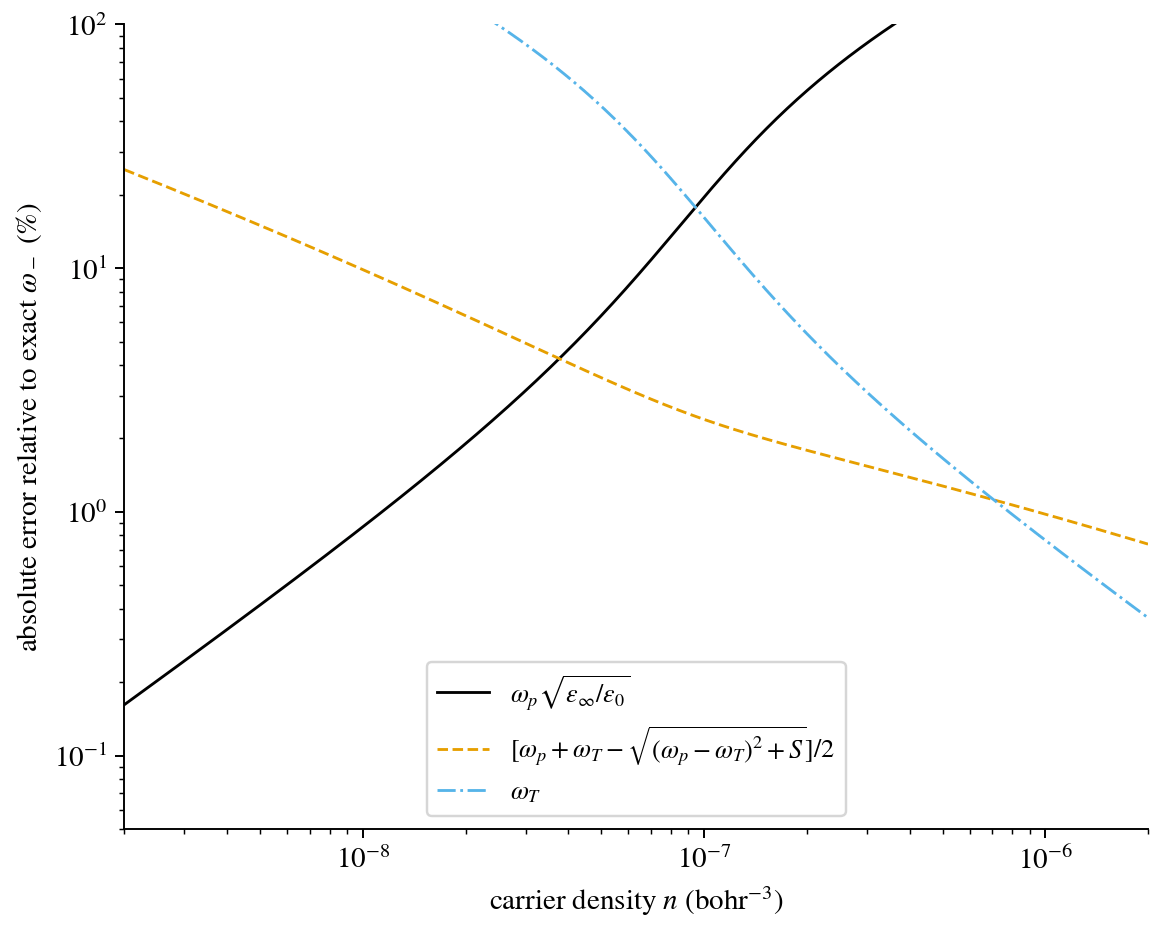

The longitudinal vibrations of a doped polar semiconductor offer a contact-free route to its carrier density $n$: measure a coupled plasmon–phonon frequency, then invert a formula for $n$. The figure tests three formulas for the lower mode, $\omega_-$, against the exact solution of an undamped, long-wavelength model. The parameters are round numbers of GaAs size, not data for GaAs.

Here $\omega_p\propto\sqrt n$ is the plasma frequency screened by the clamped-ion dielectric constant $\varepsilon_\infty$, and $\varepsilon_0$ includes the relaxed ions. The transverse phonon has $\omega_T=1.2$ mHa, and $S=\omega_L^2-\omega_T^2=0.254$ mHa², with $\omega_L$ the longitudinal phonon frequency of the undoped crystal.

**Light doping: black.** The ions follow the slow plasma oscillation and screen it statically. Since this formula goes as $\sqrt n$, a small frequency error doubles on inversion. Read the black curve at $10^{-8}$ bohr$^{-3}$: the inferred density is too low by about twice that percentage, which is harmless for most purposes.

**Intermediate doping: orange.** Where black and blue cross, each limiting formula is wrong by nearly a fifth. Follow the vertical down to the orange curve to see what treating plasmon and phonon as two coupled levels gains. This formula has the exact splitting between the branches but places their mean slightly too low. Towards low density that offset stays almost constant while $\omega_-$ itself vanishes, so the orange curve climbs to the left.

**Heavy doping: blue.** The carriers cancel the ionic field, and $\omega_T$ becomes the best of the three frequencies. It is also useless for inversion, because it contains no $n$.

The orange formula can still be inverted there:

$$\omega_p=\omega_-+\frac{S}{4(\omega_T-\omega_-)}.$$

Try it at the orange–blue crossing, near $7\times10^{-7}$ bohr$^{-3}$. Read the common error there as a fraction $\delta$; the blue curve then gives the true mode, $\omega_-=\omega_T/(1+\delta)$. Inserting this yields $\omega_p\approx6$ mHa, whereas the true value is about 3.6 mHa. Squaring the ratio makes the inferred density nearly three times too high, from a formula whose frequency error looks negligible on the plot.

The blue curve therefore has a second use: it shows how far $\omega_-$ still lies below its ceiling, and that distance carries all the density information left in this mode. For inversion, the exact relation is just as short:

$$\omega_p^2=\omega_-^2\,\frac{\omega_L^2-\omega_-^2}{\omega_T^2-\omega_-^2}.$$

Its small denominator still amplifies measurement errors at heavy doping, where the upper branch, which keeps rising with $\omega_p$, is the better gauge. Raman backscattering with visible light needs more than any of these formulas: its wavevector is large enough to require the nonlocal carrier response.